\section*{Direct coupling to the neighbouring channel}

\subsection*{The claim and its premises}

\textbf{Student.} Programming a NAND cell changes the potential of its floating gate, and the capacitance between floating gates passes part of that change to the cell next door. But the channel of that second cell lies underneath its own floating gate. How can the neighbour act on it by any other route?

\textbf{Lecturer.} The floating gate covers the top of the channel, while the edge of the channel faces the isolation trench. Field lines that leave the neighbour's floating gate can cross the trench and end on that edge, so there is a capacitance $C_d$ between the two. Call the programmed cell the aggressor, $a$, and the disturbed cell the victim, $v$. We shall prove that, to first order in the couplings between the cells,
\begin{equation}
\delta V_v=\left(\frac{C_x}{C_{\mathrm{tot}}}+\frac{C_d}{C_{\mathrm{tun}}}\right)\delta V_a .
\label{eq:claim}
\end{equation}
Here $V_v$ and $V_a$ are the threshold voltages of the two cells, both measured on the word line, and $\delta$ means the value after programming minus the value before. The capacitance $C_x$ joins the two floating gates, $C_{\mathrm{tun}}$ joins a floating gate to its own channel, and $C_{\mathrm{tot}}$ is the total capacitance of a floating gate.

\textbf{Student.} You divide one coupling by the total capacitance and the other by the tunnel capacitance. From what premises do two different denominators follow?

\textbf{Lecturer.} From these five.
\begin{enumerate}
\item The two cells are n-channel cells, mirror images of each other, on adjacent bit lines under one word line of potential $V_G$. Each floating gate is an equipotential with potential $U$ and charge $Q$. Each channel is a single node with surface potential $\psi$ and charge $Q^{\mathrm{ch}}$, which counts inversion and depletion charge together. Every other electrode, including the substrate, stays at a fixed potential.
\item The dielectrics are linear, and any charge inside them stays unchanged.
\item The charge of a channel is a function of its own surface potential alone. A cell is at threshold when that potential has a prescribed value $\psi_T$.
\item While the threshold of one cell is read, the channel of the other is held at a fixed potential, the same before and after programming.
\item Programming adds a charge $q$ to the aggressor's floating gate and nothing to the victim's. Reading transfers no charge to either. Charges carry their signs, so injected electrons mean $q<0$.
\end{enumerate}

\subsection*{The charge balances}

\textbf{Student.} A channel is not a metal, and you have said nothing about work functions or fixed oxide charge. Why may you treat this as a network of capacitors?

\textbf{Lecturer.} The electrostatic problem in the dielectrics needs a potential on each boundary, and premise 1 supplies one for the channel surface as it does for the gates. By Gauss's law, the displacement flux through that surface equals the charge in the silicon on which it ends, which is $Q^{\mathrm{ch}}$. By premise 2 and superposition, the charge of each node is a linear function of all the node potentials plus a constant. Work-function differences and fixed charge enter that constant, and it cancels when we subtract the state before programming from the state after. For nodes $i$ with potentials $\phi_i$ we are left with
\begin{equation}
\delta Q_i=\sum_{j\ne i}C_{ij}\,(\delta\phi_i-\delta\phi_j),
\label{eq:network}
\end{equation}
where the mutual capacitances are constant and non-negative, and $C_{ij}=C_{ji}$ by Green's reciprocity theorem. Mirror symmetry gives both cells the same set:
\begin{center}
\begin{tabular}{ll}
$C_g$ & floating gate to word line\\
$C_{\mathrm{tun}}$ & floating gate to its own channel\\
$C_x$ & floating gate to the other floating gate\\
$C_d$ & floating gate to the other channel\\
$C_o$ & floating gate to the fixed electrodes\\
$C_w$ & channel to word line\\
$C_c$ & channel to the other channel\\
$C_r$ & channel to the fixed electrodes, through the dielectrics
\end{tabular}
\end{center}
Applied to the victim's floating gate, Eq.~\eqref{eq:network} reads
\begin{equation}
\begin{aligned}
\delta Q_v={}&C_g(\delta U_v-\delta V_G)+C_{\mathrm{tun}}(\delta U_v-\delta\psi_v)+C_x(\delta U_v-\delta U_a)\\
&+C_d(\delta U_v-\delta\psi_a)+C_o\,\delta U_v .
\end{aligned}
\label{eq:gatefull}
\end{equation}

\textbf{Student.} Why does $C_d$ appear there? It was supposed to join the aggressor's gate to the victim's channel.

\textbf{Lecturer.} Its mirror image joins the victim's gate to the aggressor's channel. It therefore belongs to the coefficient of $\delta U_v$, which is the total capacitance
\begin{equation}
C_{\mathrm{tot}}=C_g+C_{\mathrm{tun}}+C_x+C_d+C_o .
\label{eq:ctot}
\end{equation}
Collect terms, write the same balance with $v$ and $a$ exchanged, and use premise 5, which says $\delta Q_v=0$ and $\delta Q_a=q$:
\begin{equation}
\begin{aligned}
C_{\mathrm{tot}}\,\delta U_v-C_x\,\delta U_a&=C_g\,\delta V_G+C_{\mathrm{tun}}\,\delta\psi_v+C_d\,\delta\psi_a,\\
C_{\mathrm{tot}}\,\delta U_a-C_x\,\delta U_v&=q+C_g\,\delta V_G+C_{\mathrm{tun}}\,\delta\psi_a+C_d\,\delta\psi_v .
\end{aligned}
\label{eq:gates}
\end{equation}
For the victim's channel, Eq.~\eqref{eq:network} gives
\begin{equation}
\begin{aligned}
\delta Q^{\mathrm{ch}}_v={}&C_{\mathrm{tun}}(\delta\psi_v-\delta U_v)+C_d(\delta\psi_v-\delta U_a)+C_w(\delta\psi_v-\delta V_G)\\
&+C_c(\delta\psi_v-\delta\psi_a)+C_r\,\delta\psi_v ,
\end{aligned}
\label{eq:channel}
\end{equation}
and exchanging $v$ and $a$ gives the balance for the aggressor's channel.

\subsection*{The threshold condition}

\textbf{Lecturer.} Compare two states in which the victim is at threshold, one before and one after the aggressor is programmed. The word-line potentials of these states differ by the threshold shift, so $\delta V_G=\delta V_v$. Premise 3 gives $\delta\psi_v=0$ and $\delta Q^{\mathrm{ch}}_v=0$, and premise 4 gives $\delta\psi_a=0$. Equation~\eqref{eq:channel} becomes
\begin{equation}
C_{\mathrm{tun}}\,\delta U_v+C_d\,\delta U_a+C_w\,\delta V_v=0 .
\label{eq:thv}
\end{equation}

\textbf{Student.} You have fixed both the potential and the charge of one node. In electrostatics I may prescribe one or the other. Is that not one condition too many?

\textbf{Lecturer.} It would be at a prescribed word-line voltage, but we have released that voltage and adjust it until $\psi_v=\psi_T$. The silicon then fixes the charge, because by premise 3 the same surface potential means the same charge, however nonlinear the relation between them may be. There are three unknowns, $\delta U_v$, $\delta U_a$ and $\delta V_v$, and three equations, the pair \eqref{eq:gates} and Eq.~\eqref{eq:thv}.

\textbf{Student.} I would have said that a cell reaches threshold at a fixed potential of its floating gate, so that $\delta U_v=0$.

\textbf{Lecturer.} That is the special case $C_d=C_w=0$ of Eq.~\eqref{eq:thv}. What stays fixed is the total flux that ends on the channel. If the aggressor's gate falls in potential and supplies less of that flux, the victim's gate and the word line have to make up the difference.

\subsection*{The result to first order}

\textbf{Lecturer.} Introduce the abbreviations
\begin{equation}
x=\frac{C_x}{C_{\mathrm{tot}}},\qquad d=\frac{C_d}{C_{\mathrm{tun}}},\qquad K_0=\frac{C_{\mathrm{tun}}C_g}{C_{\mathrm{tot}}}+C_w .
\label{eq:defs}
\end{equation}
With both surface potentials unchanged, the first of Eqs.~\eqref{eq:gates} gives
\begin{equation}
\delta U_v=x\,\delta U_a+\frac{C_g}{C_{\mathrm{tot}}}\,\delta V_v .
\label{eq:uv}
\end{equation}
Insert this in Eq.~\eqref{eq:thv}. The terms in $\delta V_v$ add up to $K_0\,\delta V_v$, and those in $\delta U_a$ to $(C_{\mathrm{tun}}x+C_d)\,\delta U_a$. Since $C_d=C_{\mathrm{tun}}d$,
\begin{equation}
K_0\,\delta V_v=-C_{\mathrm{tun}}\,(x+d)\,\delta U_a .
\label{eq:middle}
\end{equation}

\textbf{Student.} I see the bracket, but this is not your claim. For $C_w=0$ it says $\delta V_v=-(C_{\mathrm{tot}}/C_g)(x+d)\,\delta U_a$, with the opposite sign and an extra factor.

\textbf{Lecturer.} It contains the aggressor's floating-gate potential, whereas Eq.~\eqref{eq:claim} contains its threshold voltage. We connect the two by expressing each through $q$. Count $x$ and $d$ as quantities of first order, at fixed $C_{\mathrm{tot}}$, $C_{\mathrm{tun}}$, $C_g$ and $C_w$. Equations~\eqref{eq:middle} and \eqref{eq:uv} show that $\delta V_v$ and $\delta U_v$ are of first order. The second of Eqs.~\eqref{eq:gates} then gives $\delta U_a=q/C_{\mathrm{tot}}$ at zeroth order. That order suffices, because Eq.~\eqref{eq:middle} multiplies $\delta U_a$ by $x+d$. To first order, therefore,
\begin{equation}
K_0\,\delta V_v=-(x+d)\,\frac{C_{\mathrm{tun}}}{C_{\mathrm{tot}}}\,q .
\label{eq:vfirst}
\end{equation}
Next compare two states in which the aggressor is at threshold, so that $\delta V_G=\delta V_a$. The mirror image of Eq.~\eqref{eq:thv} is
\begin{equation}
C_{\mathrm{tun}}\,\delta U_a+C_d\,\delta U_v+C_w\,\delta V_a=0 .
\label{eq:tha}
\end{equation}
At zeroth order the term in $C_d$ drops out, and the second of Eqs.~\eqref{eq:gates} gives $\delta U_a=(q+C_g\,\delta V_a)/C_{\mathrm{tot}}$. Substitution yields
\begin{equation}
K_0\,\delta V_a=-\frac{C_{\mathrm{tun}}}{C_{\mathrm{tot}}}\,q ,
\label{eq:azero}
\end{equation}
which reduces to $\delta V_a=-q/C_g$ for $C_w=0$. Dividing Eq.~\eqref{eq:vfirst} by Eq.~\eqref{eq:azero} cancels $K_0$, $q$ and the minus sign, and leaves $\delta V_v=(x+d)\,\delta V_a$. This is Eq.~\eqref{eq:claim}. For injected electrons $q$ is negative, and both thresholds rise.

\textbf{Student.} You have just used two different values of $\delta U_a$ for the same injected charge.

\textbf{Lecturer.} They belong to two different comparisons. When we read the victim, the word line moves by a first-order amount, and the aggressor's gate shows the potential drop caused by its new charge. When we read the aggressor, the word line moves by the whole of $\delta V_a$ to compensate that drop. The charge $q$ is common to both comparisons, and that is why we eliminated it and not $\delta U_a$.

\textbf{Student.} Then explain the denominators. Both capacitances start on the same gate. Why can I not add $C_d$ to $C_x$ and divide the sum by $C_{\mathrm{tot}}$?

\textbf{Lecturer.} Hold the word line and the surface potentials fixed, and move the aggressor's gate by $\delta U_a$. Through $C_x$, the victim's gate moves by $x\,\delta U_a$ and induces a charge $-C_{\mathrm{tun}}x\,\delta U_a$ in the channel. That is the fraction $C_{\mathrm{tun}}/C_{\mathrm{tot}}$ of $-C_x\,\delta U_a$, because the floating gate shares the flux among all its capacitances. Through $C_d$, the whole charge $-C_d\,\delta U_a$ is induced in the channel. The ratio of the direct to the indirect contribution is thus
\begin{equation}
\frac{d}{x}=\frac{C_d}{C_x}\,\frac{C_{\mathrm{tot}}}{C_{\mathrm{tun}}} .
\label{eq:weight}
\end{equation}
By Eq.~\eqref{eq:ctot} the last factor exceeds one. A given capacitance to the channel disturbs the threshold more than the same capacitance to the floating gate, and adding $C_d$ to $C_x$ would lose that factor.

\subsection*{The size of the omitted terms}

\textbf{Student.} The word line is shared. When you raise it to find the victim's new threshold, you also lift the aggressor's gate, and that acts back on the victim. The ratio $C_g/C_{\mathrm{tot}}$ need not be small. What have you lost by dropping this feedback?

\textbf{Lecturer.} The equations are linear, so we can keep it and see. With $\delta\psi_v=\delta\psi_a=0$, the sum and the difference of Eqs.~\eqref{eq:gates} are
\begin{equation}
\begin{aligned}
(C_{\mathrm{tot}}-C_x)(\delta U_a+\delta U_v)&=q+2C_g\,\delta V_G,\\
(C_{\mathrm{tot}}+C_x)(\delta U_a-\delta U_v)&=q .
\end{aligned}
\end{equation}
Put $D=C_{\mathrm{tot}}^2-C_x^2$, which is positive by Eq.~\eqref{eq:ctot}. Solving for the two potentials gives
\begin{equation}
\delta U_v=\frac{C_x\,q}{D}+\frac{C_g\,\delta V_G}{C_{\mathrm{tot}}-C_x},\qquad
\delta U_a=\frac{C_{\mathrm{tot}}\,q}{D}+\frac{C_g\,\delta V_G}{C_{\mathrm{tot}}-C_x}.
\label{eq:potentials}
\end{equation}
Insert these in Eq.~\eqref{eq:thv} with $\delta V_G=\delta V_v$, and in Eq.~\eqref{eq:tha} with $\delta V_G=\delta V_a$. The word line lifts both floating gates equally, so in both cases the threshold shift has the coefficient
\begin{equation}
K=\frac{(C_{\mathrm{tun}}+C_d)\,C_g}{C_{\mathrm{tot}}-C_x}+C_w .
\end{equation}
The two shifts are
\begin{equation}
\delta V_v=-\frac{C_{\mathrm{tun}}C_x+C_dC_{\mathrm{tot}}}{KD}\,q,\qquad
\delta V_a=-\frac{C_{\mathrm{tun}}C_{\mathrm{tot}}+C_dC_x}{KD}\,q .
\label{eq:shifts}
\end{equation}
Take their ratio and divide its numerator and denominator by $C_{\mathrm{tun}}C_{\mathrm{tot}}$:
\begin{equation}
\frac{\delta V_v}{\delta V_a}=\frac{x+d}{1+xd}.
\label{eq:all}
\end{equation}

\textbf{Student.} So the feedback through the word line sits in $K$, changes both shifts by the same factor, and cancels from the ratio.

\textbf{Lecturer.} Yes, and the direct action $C_w$ of the word line on the channel cancels with it. Under premises 1 to 5, Eq.~\eqref{eq:all} holds to all orders in the couplings and for any size of $q$. The first-order value $x+d$ is larger by the factor $1+xd$. Its relative error is therefore $xd$, and the first term omitted from the ratio is of third order. Equation~\eqref{eq:all} also shows that removing the capacitance between the floating gates does not remove the interference: at $x=0$ the ratio is still $d$.

\subsection*{The neighbour's channel}

\textbf{Student.} I still distrust premise 4. If the aggressor is switched off while the victim is read, it has no inversion layer to hold its surface potential. Does the result survive if that channel floats?

\textbf{Lecturer.} It changes, and we can derive how. Replace premise 4 by the premise that the aggressor's channel stays depleted during both readings of the victim, with a constant depletion capacitance, so that $\delta Q^{\mathrm{ch}}_a=-C_{\mathrm{dep}}\,\delta\psi_a$. Count $C_c/C_{\mathrm{tun}}$ as a third quantity of first order. At zeroth order the mirror image of Eq.~\eqref{eq:channel} is
\begin{equation}
-C_{\mathrm{dep}}\,\delta\psi_a=C_{\mathrm{tun}}(\delta\psi_a-\delta U_a)+(C_w+C_r)\,\delta\psi_a .
\end{equation}
With $C_s=C_{\mathrm{dep}}+C_w+C_r$, this equation and the second of Eqs.~\eqref{eq:gates} give, at the same order,
\begin{equation}
\delta\psi_a=\kappa\,\delta U_a,\qquad
\kappa=\frac{C_{\mathrm{tun}}}{C_{\mathrm{tun}}+C_s},\qquad
\delta U_a=\frac{q}{C_{\mathrm{tot}}-\kappa C_{\mathrm{tun}}}.
\label{eq:kappa}
\end{equation}
The moving channel acts on the victim's gate through $C_d$ and on the victim's channel through $C_c$. In Eq.~\eqref{eq:uv} this replaces $C_x$ by $C_x+\kappa C_d$, and in Eq.~\eqref{eq:thv} it replaces $C_d$ by $C_d+\kappa C_c$. Equation~\eqref{eq:azero} is unchanged, because at zeroth order the aggressor's own threshold does not involve the victim. Repeating the division, now with $\delta U_a$ from Eq.~\eqref{eq:kappa}, we find to first order
\begin{equation}
\frac{\delta V_v}{\delta V_a}=\frac{1}{1-\kappa C_{\mathrm{tun}}/C_{\mathrm{tot}}}
\left(\frac{C_x+\kappa C_d}{C_{\mathrm{tot}}}+\frac{C_d+\kappa C_c}{C_{\mathrm{tun}}}\right).
\label{eq:float}
\end{equation}
Both factors grow with $\kappa$, so a floating channel increases the interference. As $C_s\to\infty$, $\kappa$ tends to zero and Eq.~\eqref{eq:claim} returns. That equation therefore belongs to the case in which the neighbour's channel is held.

\subsection*{Capacitances across the trench}

\textbf{Student.} To get a number I need $C_d$, and the two electrodes do not face each other. A parallel-plate formula cannot supply it.

\textbf{Lecturer.} We take a model trench and solve Laplace's equation in its cross-section. Let $y$ run across the trench from $0$ to $s$, and let $z$ run downward. The word line reaches into the recess of the isolation oxide and forms a flat lid at $z=0$. Below the lid the trench is infinitely deep and filled with a dielectric of permittivity $\varepsilon$. The field is taken as uniform over the gate length $L$.

On each wall, the band $0<z<b$ belongs to the floating gate, the band $b<z<b+h$ to the channel, and the rest to the substrate. The edge of the tunnel oxide is shrunk to the line $z=b$. A shallower recess leaves the lid higher above the channel and so means a larger $b$.

The function $w=\cos[\pi(y-iz)/s]$ maps the trench conformally onto the upper half-plane. The lid becomes the interval $(-1,1)$, and a point at depth $z$ on either wall goes to $\pm\cosh(\pi z/s)$. Define
\begin{equation}
P=\cosh\frac{\pi b}{s},\qquad R=\cosh\frac{\pi(b+h)}{s}.
\end{equation}
The victim's gate and channel then occupy $(1,P)$ and $(P,R)$, and the aggressor's occupy $(-P,-1)$ and $(-R,-P)$.

\textbf{Student.} The map distorts all the lengths. Why should it leave the capacitances alone?

\textbf{Lecturer.} A conformal map carries harmonic functions into harmonic functions. It divides the normal field at a boundary by the same factor by which it multiplies the length element, so the flux into each electrode is preserved. Put an interval $(w_1,w_2)$ at potential $\phi_0$ and ground the rest of the real axis. The bounded harmonic function with these boundary values is
\begin{equation}
\phi=\frac{\phi_0}{\pi}\left[\arg(w-w_2)-\arg(w-w_1)\right].
\end{equation}
At a real point $u>w_2$, its derivative into the half-plane is $(\phi_0/\pi)[1/(u-w_2)-1/(u-w_1)]$, and the surface charge density is $-\varepsilon$ times this derivative. By Eq.~\eqref{eq:network}, the charge on a second interval $(w_3,w_4)$ with $w_3>w_2$ is $-C\phi_0$, where $C$ is the mutual capacitance. Integration over that interval and multiplication by $L$ give
\begin{equation}
C=\frac{\varepsilon L}{\pi}\ln\frac{(w_4-w_2)(w_3-w_1)}{(w_3-w_2)(w_4-w_1)} .
\end{equation}
Inserting the end points of the four pairs of electrodes, we obtain
\begin{equation}
\begin{aligned}
C_x&=\frac{\varepsilon L}{\pi}\ln\frac{(1+P)^2}{4P},&
C_d&=\frac{\varepsilon L}{\pi}\ln\frac{2P(1+R)}{(1+P)(P+R)},\\
C_c&=\frac{\varepsilon L}{\pi}\ln\frac{(P+R)^2}{4PR},&
C_w&=\frac{\varepsilon L}{\pi}\ln\frac{(P+1)(R-1)}{(P-1)(R+1)} .
\end{aligned}
\label{eq:trench}
\end{equation}

\textbf{Student.} In your cross-section the floating gate touches both the lid and its own channel, so the logarithm diverges for those pairs.

\textbf{Lecturer.} Those pairs are separated by thin films, and the model treats them as parallel plates instead. Let the channel have width $W$ and the tunnel oxide thickness $t_{\mathrm{ox}}$. Let the word line cover the top of the floating gate and a height $r$ of each side, where $r$ is the recess depth, across a film of equivalent thickness $t_g$ referred to the same $\varepsilon$. Then
\begin{equation}
C_{\mathrm{tun}}=\frac{\varepsilon LW}{t_{\mathrm{ox}}},\qquad C_g=\frac{\varepsilon L\,(W+2r)}{t_g}.
\label{eq:plates}
\end{equation}

\subsection*{A 40 nm array with a shallow recess}

\textbf{Lecturer.} Take $W$, $L$ and $s$ all equal to 40 nm, and let programming raise the aggressor's threshold by 4 V. The remaining parameters are assumed, so the results are those of the model. We assume a relative permittivity of 3.9, a tunnel oxide of 8 nm and an equivalent thickness $t_g$ of 12 nm. We also assume a shallow recess $r$ of 20 nm that leaves a gate band $b$ of 40 nm below the lid, a channel band $h$ of 20 nm, and 1.5\,$\varepsilon L$ for $C_o$. Equations~\eqref{eq:trench}, \eqref{eq:plates} and \eqref{eq:ctot} give
\begin{center}
\begin{tabular}{lr}
Capacitance & Value in units of $\varepsilon L$\\
\hline
$C_g$ & 6.67\\
$C_{\mathrm{tun}}$ & 5\\
$C_x$ & 0.391\\
$C_d$ & 0.140\\
$C_c$ & 0.179\\
$C_w$ & 0.0436\\
$C_{\mathrm{tot}}$ & 13.7
\end{tabular}
\end{center}

\textbf{Student.} The direct capacitance is smaller than the one between the gates: $C_d/C_x$ is 0.357. Can it still matter?

\textbf{Lecturer.} Equation~\eqref{eq:weight} weights it by $C_{\mathrm{tot}}/C_{\mathrm{tun}}$, which is 2.74. The two coefficients come out as 0.0286 for $x$ and 0.0279 for $d$. In Eq.~\eqref{eq:claim} the path through the floating gate contributes 114.3 mV and the direct path 111.8 mV, for a victim shift of 226.1 mV. Equation~\eqref{eq:all} gives 225.9 mV, so the first-order value is too high by 0.080\,\%.

\textbf{Student.} And how far does the victim's floating gate move, the one whose potential I wanted to keep fixed at threshold?

\textbf{Lecturer.} By Eq.~\eqref{eq:shifts} the injected charge corresponds to about 247 electrons. Between the two readings of the victim, Eq.~\eqref{eq:potentials} puts the aggressor's gate lower by 1.98 V and the victim's gate higher by 53.4 mV. If the aggressor's channel floats instead, under a programming shift small enough to keep it depleted and with an assumed $C_s$ of 1.5\,$\varepsilon L$, then $\kappa$ is 0.769 and the first-order Eq.~\eqref{eq:float} raises the ratio $\delta V_v/\delta V_a$ from 0.0565 to 0.128. With that channel held and the aggressor's threshold raised by 4 V, the victim shift is 226 mV, and direct coupling to the victim's channel supplies 49\,\% of it.

Both paths grow steeply as the array shrinks, and the direct one stays comparable to the one through the floating gate: $d$ is the larger in wide cells, $x$ in narrow ones, and they cross near 40 nm. The figure shows these two coefficients and the first-order ratios of Eqs.~\eqref{eq:claim} and \eqref{eq:float} against the common size $W=L=s$, with $t_{\mathrm{ox}}$, $t_g$, $r$, $b$, $h$, $C_o/\varepsilon L$ and $C_s/\varepsilon L$ kept at their assumed values. At every size shown, letting the neighbour's channel float raises the interference.

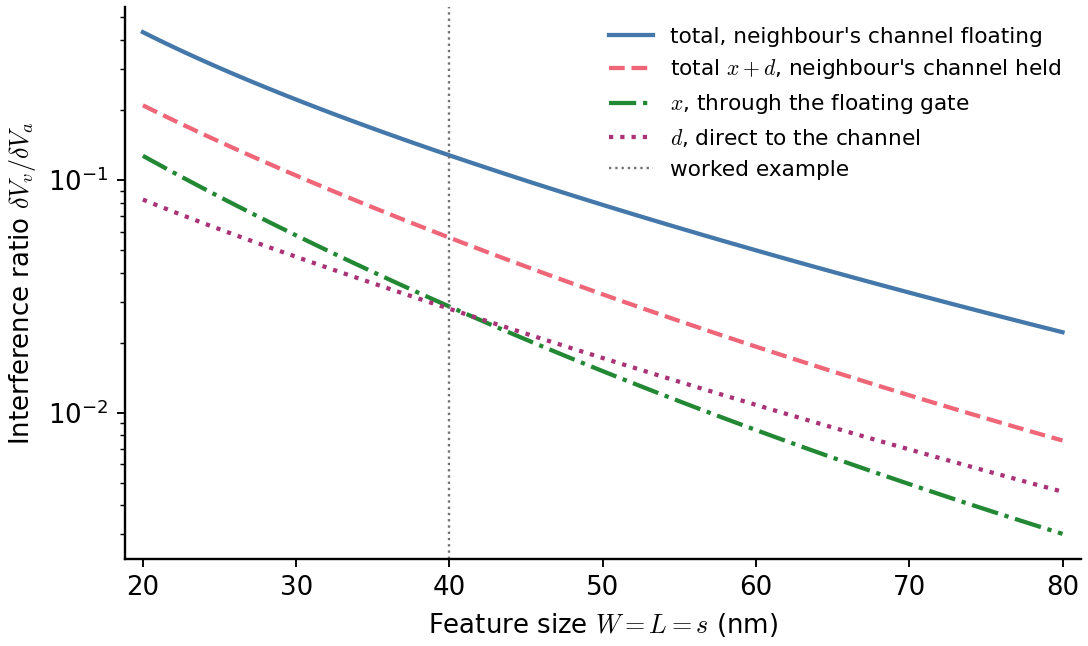

